# Equation of motion of a mode III crack

A semi-infinite antiplane crack under time-independent loads has the energy release rate

$$G=G_s(l)\sqrt{\frac{1-v/c}{1+v/c}},$$

where $l$ is the tip position, $v=\dot l$ the tip speed, $c$ the shear wave speed and $G_s(l)$ the static energy release rate for a tip at $l$ under the same loads. Setting $G$ equal to the fracture energy $R$ gives the speed:

$$\frac{v}{c}=\frac{G_s^2-R^2}{G_s^2+R^2}.$$

The derivation finds the stress ahead of a tip in arbitrary subsonic motion, extracts its stress intensity factor, and converts that factor to an energy flux.

## 1. Premises and conventions

1. The body is unbounded, homogeneous, isotropic and linearly elastic, with shear modulus $\mu$ and density $\rho$. The displacement is $w(x,y,t)$ along $z$, independent of $z$. The equation of motion is
$$w_{xx}+w_{yy}=\frac{1}{c^2}w_{tt},\qquad c=\sqrt{\mu/\rho}.$$
2. The crack occupies $y=0$, $x<l(t)$. Its tip rests at $x=0$ for $t\le 0$. For $t>0$ it moves smoothly with $0\le v<c$.
3. The loads are forces constant in time, odd in $y$, and applied in the body or on the faces at $x<0$. For $t\le0$ the body is in static equilibrium. Faces created at $x>0$ are traction-free.
4. Displacements are bounded at the tip, and the stress there is integrable. The stress intensity factor is
$$K=\lim_{d\to0^+}\sqrt{2\pi d}\;\sigma_{yz}(l+d,0,t).$$
5. Crack growth consumes an energy $R$ per unit area of crack plane. While the tip moves, $G=R$.

Let $w_0(x,y)$ be the initial static displacement, and let $\tau(x)=\mu\,\partial_y w_0(x,0)$ be its shear stress on the plane ahead, $x>0$. This stress is integrable at $x=0$ and smooth for $x>0$.

## 2. The problem for the change of the field

Write $w=w_0+u$. The constant loads are carried by $w_0$, so $u$ obeys the wave equation without loads and vanishes for $t\le0$. Let $q(x,t)=\mu\,u_y(x,0,t)$ be the change of the shear stress on the crack plane. The boundary conditions are:

- $q=0$ for $x<0$, because the tractions on the old faces do not change.
- $q=-\tau(x)$ for $0<x<l(t)$, because the new faces are traction-free.
- $u=0$ for $x>l(t)$, because $u$ is odd in $y$ and continuous across the unbroken plane.

The unknown is $q$ ahead of the tip. In the half-space $y\ge0$, the retarded Green function of the two-dimensional wave equation, doubled by its image in $y=0$, gives the surface displacement

$$u(x,0,t)=-\frac{c}{\pi\mu}\iint\frac{q(x',t')\,dx'\,dt'}{\sqrt{c^2(t-t')^2-(x-x')^2}},$$

with integration over $c(t-t')>|x-x'|$.

Introduce the characteristic coordinates $\xi=ct-x$ and $\eta=ct+x$. Then $c\,dt'\,dx'=\tfrac12 d\xi'\,d\eta'$, and the expression under the root factorises into $(\xi-\xi')(\eta-\eta')$. The disturbance starts at $x=0$, $t=0$ and its source moves slower than $c$. By causality $q=0$ for $\xi'<0$. Also $q=0$ for $x'<0$, which means $\eta'<\xi'$. Hence

$$u=-\frac{1}{2\pi\mu}\int_0^{\xi}\frac{d\xi'}{\sqrt{\xi-\xi'}}\,\Phi(\xi',\eta),\qquad
\Phi(\xi',\eta)=\int_{\xi'}^{\eta}\frac{q(\xi',\eta')}{\sqrt{\eta-\eta'}}\,d\eta'.$$

## 3. Reduction to one ray

Take a point ahead of the tip. Lowering $\xi$ at fixed $\eta$ increases $x$ and decreases $t$. Since $l$ does not decrease with time, the point stays ahead of the tip. The condition $u=0$ therefore holds on the whole interval from $0$ to $\xi$:

$$\int_0^{\xi}\frac{\Phi(\xi',\eta)}{\sqrt{\xi-\xi'}}\,d\xi'=0 .$$

This is a homogeneous Abel equation. By Abel's theorem its integrable solution is zero, so $\Phi(\xi,\eta)=0$ at every point ahead of the tip.

The integral in $\Phi$ runs along a ray of fixed $\xi$, which moves to the right at speed $c$. Let this ray meet the tip at time $t_a$ and position $a=l(t_a)$. Because $v<c$, there is one such meeting. On the ray $d\eta'=2\,dx'$ and $\eta-\eta'=2(x-x')$. Behind $a$ the stress change is $-\tau$, and since the loads are constant, $\tau$ depends on position alone. Thus, for $x>a$,

$$\int_a^x\frac{q(s)}{\sqrt{x-s}}\,ds=\int_0^a\frac{\tau(x')}{\sqrt{x-x'}}\,dx', \tag{A}$$

where $q(s)$ is the stress change at position $s$ on the ray.

## 4. Solution of the Abel equation

The solution is

$$q(x)=\frac{1}{\pi\sqrt{x-a}}\int_0^a\tau(x')\frac{\sqrt{a-x'}}{x-x'}\,dx'. \tag{B}$$

To prove it, insert (B) in the left side of (A) and exchange the integrations. The factor multiplying $\tau(x')$ is

$$J=\frac{\sqrt{a-x'}}{\pi}\int_a^x\frac{ds}{(s-x')\sqrt{s-a}\,\sqrt{x-s}} .$$

Substitute $s=a+(x-a)\sin^2\theta$, for which $ds/\sqrt{(s-a)(x-s)}=2\,d\theta$. For $A,B>0$,

$$\int_0^{\pi/2}\frac{2\,d\theta}{A+B\sin^2\theta}=\frac{\pi}{\sqrt{A(A+B)}},$$

as the substitution $p=\tan\theta$ turns the integrand into $2/[A+(A+B)p^2]$ on $0<p<\infty$. With $A=a-x'$ and $B=x-a$ this gives

$$J=\frac{\sqrt{a-x'}}{\pi}\,\frac{\pi}{\sqrt{(a-x')(x-x')}}=\frac1{\sqrt{x-x'}},$$

which is the factor on the right side of (A). Abel's theorem excludes a second integrable solution.

## 5. Stress intensity factor of the moving tip

Fix the time $t$ and consider the point $x=l(t)+d$ with small $d>0$. Its ray left the tip at $t_a<t$, and $x-a=c(t-t_a)$. As $d\to0$, $t_a\to t$ and $a\to l(t)$. During this interval the tip advances by $l(t)-a=v(t-t_a)$ to leading order, so

$$d=(x-a)-\bigl(l(t)-a\bigr)=(x-a)\left(1-\frac vc\right).$$

In (B), the ratio $\sqrt{a-x'}/(x-x')$ tends to $1/\sqrt{l-x'}$. It is bounded by $1/\sqrt{a-x'}$, which permits the limit under the integral. Therefore

$$q\simeq\frac{\sqrt{1-v/c}}{\pi\sqrt d}\int_0^l\frac{\tau(x')}{\sqrt{l-x'}}\,dx'.$$

The total stress is $\tau+q$. Since $\tau$ is finite at $x=l>0$, it does not contribute to the limit that defines $K$. Hence

$$K=\sqrt{1-\frac vc}\;K_s(l),\qquad K_s(l)=\sqrt{\frac2\pi}\int_0^l\frac{\tau(x')}{\sqrt{l-x'}}\,dx'. \tag{C}$$

## 6. $K_s$ is the static factor at the current tip position

Consider the static state with the same loads and the tip at $l$, whose displacement differs from $w_0$ by a field $u_s$ that vanishes at infinity. This field is harmonic and satisfies the boundary conditions of section 2 with $l$ held fixed. With $z=x+iy$, define

$$F(z)=\frac{1}{\pi\sqrt{z-l}}\int_0^l\tau(x')\frac{\sqrt{l-x'}}{z-x'}\,dx',$$

where the root has its cut along $x<l$ and is positive ahead of the tip. Set $\mu\,\partial_y u_s=\operatorname{Re}F$ and $\mu\,\partial_x u_s=\operatorname{Im}F$. These are the derivatives of a harmonic function because $F$ is analytic.

The conditions hold as follows:

- Ahead of the tip $F$ is real, so $\partial_xu_s=0$. At infinity $F$ falls as $|z|^{-3/2}$, so $u_s$ can be chosen to vanish there, and it is then zero ahead.
- On the upper face $\sqrt{z-l}=i\sqrt{l-x}$. For $0<x<l$ the Cauchy integral has a real principal value and the extra term $-i\pi\tau(x)\sqrt{l-x}$. Division by $i\pi\sqrt{l-x}$ gives $\operatorname{Re}F=-\tau(x)$.
- For $x<0$ the extra term is absent and $\operatorname{Re}F=0$.

The solution is unique. The difference of two solutions is harmonic for $y>0$, zero ahead of the tip, and has zero normal derivative on the face. The map $\zeta=\sqrt{z-l}$ takes the upper half-plane to a quadrant. Odd reflection in the real $\zeta$ axis and even reflection in the imaginary one extend the difference to the whole $\zeta$ plane without the origin. It is bounded near the origin, so that singularity is removable. It vanishes at infinity, so Liouville's theorem makes it zero.

As $x\to l^+$, $F$ approaches $\dfrac{1}{\pi\sqrt{x-l}}\displaystyle\int_0^l\frac{\tau(x')}{\sqrt{l-x'}}dx'$. Multiplication by $\sqrt{2\pi(x-l)}$ gives the integral $K_s(l)$ in (C). The motion thus enters $K$ through the factor $\sqrt{1-v/c}$, and the loads enter through the static factor at the current tip position.

## 7. Energy flux into the tip

Let $X=x-l(t)$ and $\alpha=\sqrt{1-v^2/c^2}$. Near the tip, the most singular part of $w_{tt}$ is $v^2w_{XX}$, so the leading field obeys $\alpha^2w_{XX}+w_{yy}=0$. With $\zeta=X+i\alpha y$ for $y>0$, the leading field that is bounded, zero ahead and traction-free behind is

$$w=\frac{K}{\mu\alpha}\sqrt{\frac2\pi}\,\operatorname{Im}\sqrt{\zeta}.$$

Its prefactor follows from $\mu w_y=K/\sqrt{2\pi X}$ on the plane ahead. The derivatives needed are

$$\mu w_y=\frac{K}{\sqrt{2\pi}}\operatorname{Re}\zeta^{-1/2},\qquad
w_t\simeq-v\,w_X=-\frac{vK}{\mu\alpha\sqrt{2\pi}}\operatorname{Im}\zeta^{-1/2}.$$

Enclose the tip in a strip $|X|<L$, $|y|<h$ that moves with it, and let $h\to0$ before $L\to0$. The energy density of the leading field is proportional to $1/r$, where $r$ is the distance from the tip. The energy in the strip, and its rate of change through $K$ and $v$, therefore vanish with $h$. The flux through the two short ends is of order $vK^2h/(\mu L)$ and vanishes too. What remains is the power of the tractions on the two long sides, which are equal by symmetry.

Per unit length of front, the upper side supplies

$$\int_{-L}^{L}\mu w_y w_t\,dX=-\frac{vK^2}{2\pi\mu\alpha}\int_{-L}^{L}\operatorname{Re}\zeta^{-1/2}\operatorname{Im}\zeta^{-1/2}\,dX .$$

The product in the integrand is $\tfrac12\operatorname{Im}(1/\zeta)=-\dfrac{\alpha h}{2(X^2+\alpha^2h^2)}$, and its integral is $-\arctan\dfrac{L}{\alpha h}$. This tends to $-\pi/2$ as $h\to0$, so each side supplies $vK^2/(4\mu\alpha)$. The sum of both sides equals $Gv$:

$$G=\frac{K^2}{2\mu\alpha}. \tag{D}$$

The limit $v\to0$ gives the static value $G_s=K_s^2/(2\mu)$.

## 8. Equation of motion

Insert (C) in (D):

$$G=\frac{1-v/c}{\sqrt{1-v^2/c^2}}\,\frac{K_s^2}{2\mu}
=\frac{1-v/c}{\sqrt{(1-v/c)(1+v/c)}}\,G_s
=G_s\sqrt{\frac{1-v/c}{1+v/c}} .$$

Now set $G=R$ and square:

$$R^2\left(1+\frac vc\right)=G_s^2\left(1-\frac vc\right).$$

Collecting the terms in $v/c$ gives

$$\boxed{\;\frac{v}{c}=\frac{G_s^2-R^2}{G_s^2+R^2}\;}$$

Two consequences follow.

- Since $v\ge0$, growth requires $G_s\ge R$. For finite $G_s$ and positive $R$, the speed stays below $c$.
- If $R$ depends on position but not on speed, this is a first-order differential equation for $l(t)$. The acceleration $\dot v$ does not appear, so a change of $G_s$ or $R$ along the path changes $v$ at the moment the tip meets it.

## 9. Illustration: an oxide slab with a long antiplane crack

Consider a model slab of isotropic dielectric oxide, treated as unbounded, with an assumed shear modulus $\mu=$ 30 GPa, an assumed density $\rho=$ 2200 kg/m³ and an assumed constant fracture energy $R=$ 10 J/m². The results belong to this model. Its shear wave speed is $c=\sqrt{\mu/\rho}=$ 3690 m/s.

Opposite line forces $\pm P$ along $z$, with $P=$ 140 N/mm, act on the two faces at a distance $b=$ 10 mm behind the initial tip. A local obstacle pins the tip until $t=0$ and then releases it.

**Static energy release rate.** The initial stress on the plane ahead is

$$\tau(x)=\frac P\pi\,\frac{\sqrt b}{\sqrt x\,(x+b)} .$$

It is the real part of the analytic function $P\sqrt b/[\pi\sqrt z\,(z+b)]$, which is imaginary on the faces except at the pole $z=-b$. The pole supplies the forces $\pm P$. Inserting $\tau$ in (C), with $x'=l\sin^2\theta$ and the integral of section 4 for $A=b$, $B=l$, gives

$$K_s=P\sqrt{\frac{2}{\pi(b+l)}},\qquad G_s=\frac{P^2}{\pi\mu(b+l)} .$$

**Speed.** The equation of motion gives these values at release and after an extension of 5 mm:

| Tip position $l$ (mm) | $G_s$ (J/m²) | $v/c$ | $v$ (m/s) |
|---|---|---|---|
| 0 | 20.8 | 0.624 | 2310 |
| 5 | 13.9 | 0.316 | 1170 |

The first row is the limit $t\to0^+$. The crack slows down because $G_s$ falls as the tip moves away from the forces.

**Time.** Let $\Lambda=P^2/(\pi\mu R)$ and $s=(b+l)/\Lambda=R/G_s$. Then $v/c=(1-s^2)/(1+s^2)$ and $dl=\Lambda\,ds$, so

$$ct=\Lambda\int_{s_0}^{s}\frac{1+p^2}{1-p^2}\,dp=\Lambda\left[\ln\frac{1+p}{1-p}-p\right]_{s_0}^{s},\qquad s_0=\frac b\Lambda .$$

The tip reaches $l=$ 5 mm at $t=$ 3.00 × 10⁻⁶ s. The logarithm diverges as $s\to1$, so the tip approaches the final extension $\Lambda-b=$ 10.8 mm without reaching it in finite time. There $G_s=R$ and the speed tends to zero.

The tip position $l$ is compared with the final extension $\Lambda-b$ as $ct$ grows, for $P=$ 140 N/mm, $b=$ 10 mm, $\mu=$ 30 GPa and $R=$ 10 J/m². The curve is steepest at release, then flattens and approaches the line from below.

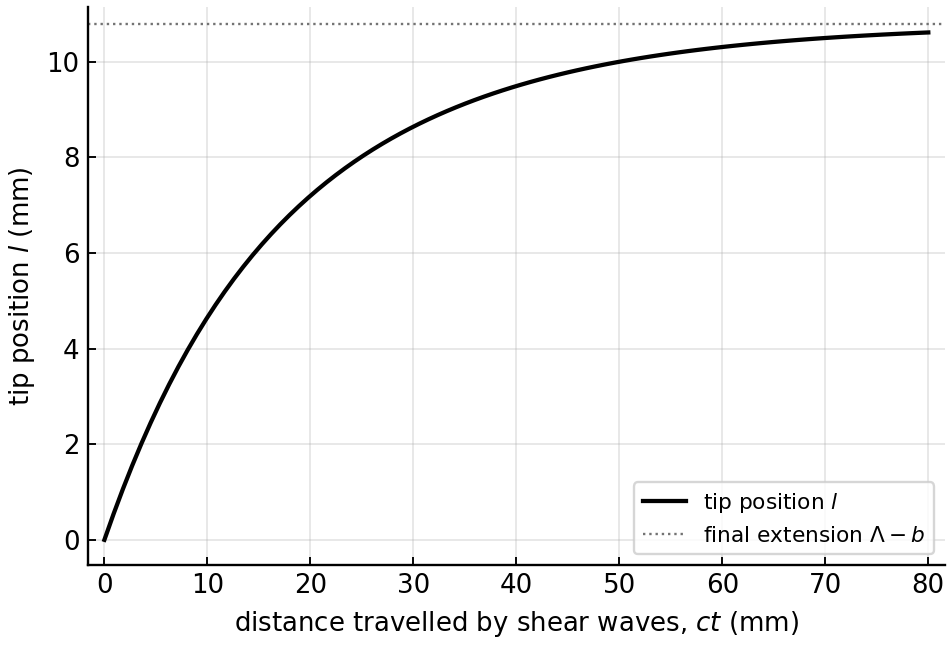

